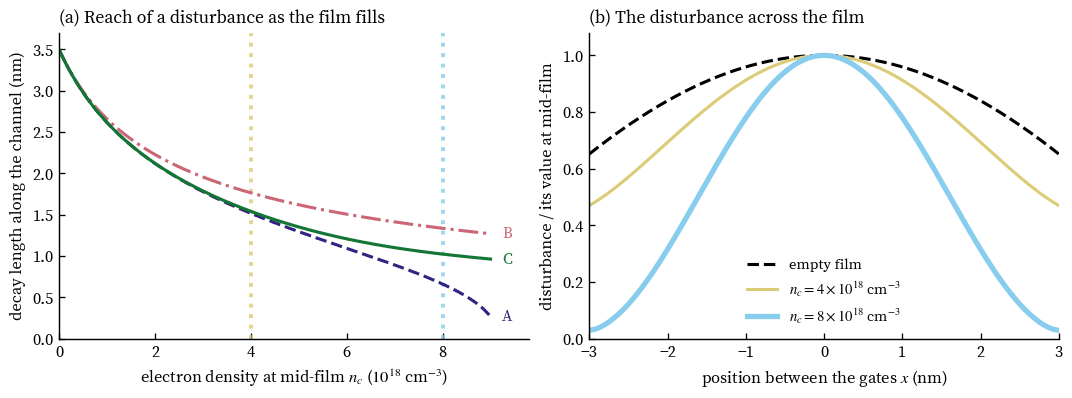

A silicon film 6 nm thick lies between two gates, behind 1 nm of oxide on each side. Its gates gradually draw in electrons. A small potential disturbance enters from the source and dies away along the channel as $e^{-y/\ell}$. Panel (b) shows its exact cross-section far from the source, at three stages of filling.

In panel (a), one curve is the exact decay length $\ell$. The other two are estimates from

$$\frac{1}{\ell^2}=\frac{1}{\lambda^2}+S,$$

where $\lambda$ is the empty film's decay length and $S$, proportional to the local electron density, measures screening by electrons. They differ in the $S$ they use:

- **Central estimate:** $S$ at mid-film.
- **Frozen-shape estimate:** $S$ averaged across the film, weighted by the square of the black dashed profile.

**Match A, B and C to the exact length and the two estimates.**

**Line of reasoning**

*The film begins to fill.* Electrons crowd towards the gates, so mid-film is where screening is weakest. The central estimate therefore gives too long a reach at every filling: it is B.

*The film reaches the yellow dotted line.* In panel (b), the disturbance has already drawn back from the surfaces, yet A and C have barely separated. The slowest-decaying disturbance takes the shape that makes $1/\ell^2$ as small as possible. Near a minimum, a modest error in shape costs only a second-order error in $1/\ell^2$. The same principle fixes the order: a frozen shape can only make $1/\ell^2$ too large, and hence the length too short. The frozen-shape estimate is A, which leaves C as exact.

*The film reaches the light-blue dotted line.* Now the profile itself can check the choice. At mid-film, Poisson's equation for the disturbance gives

$$\frac{1}{\ell^2}=S(0)+K,$$

where $K$ is the downward curvature of the normalised profile. The density gives $S(0)=0.48\ \mathrm{nm^{-2}}$. On the light-blue profile, the height at $x=1$ nm is about 0.78. Treating the top as a parabola,

$$K\approx\frac{2(1-0.78)}{(1\ \mathrm{nm})^2}=0.44\ \mathrm{nm^{-2}},$$

so $\ell\approx1/\sqrt{0.92}\approx1.04$ nm. Follow the light-blue dotted line up to that height and see which curve it meets.

The profile also shows why the estimates part. B amounts to keeping the black profile's gentle curvature. A keeps that profile's large surface values too, and so counts dense surface electrons that the real disturbance almost avoids. Avoiding them has a price, a more sharply bent profile, but it is cheaper than meeting their full screening.

These curves treat the electrons as a classical gas at 300 K. By the light-blue line, the surface density is too high for that in real silicon, so this last stage tests the estimates within the model rather than predicting a device.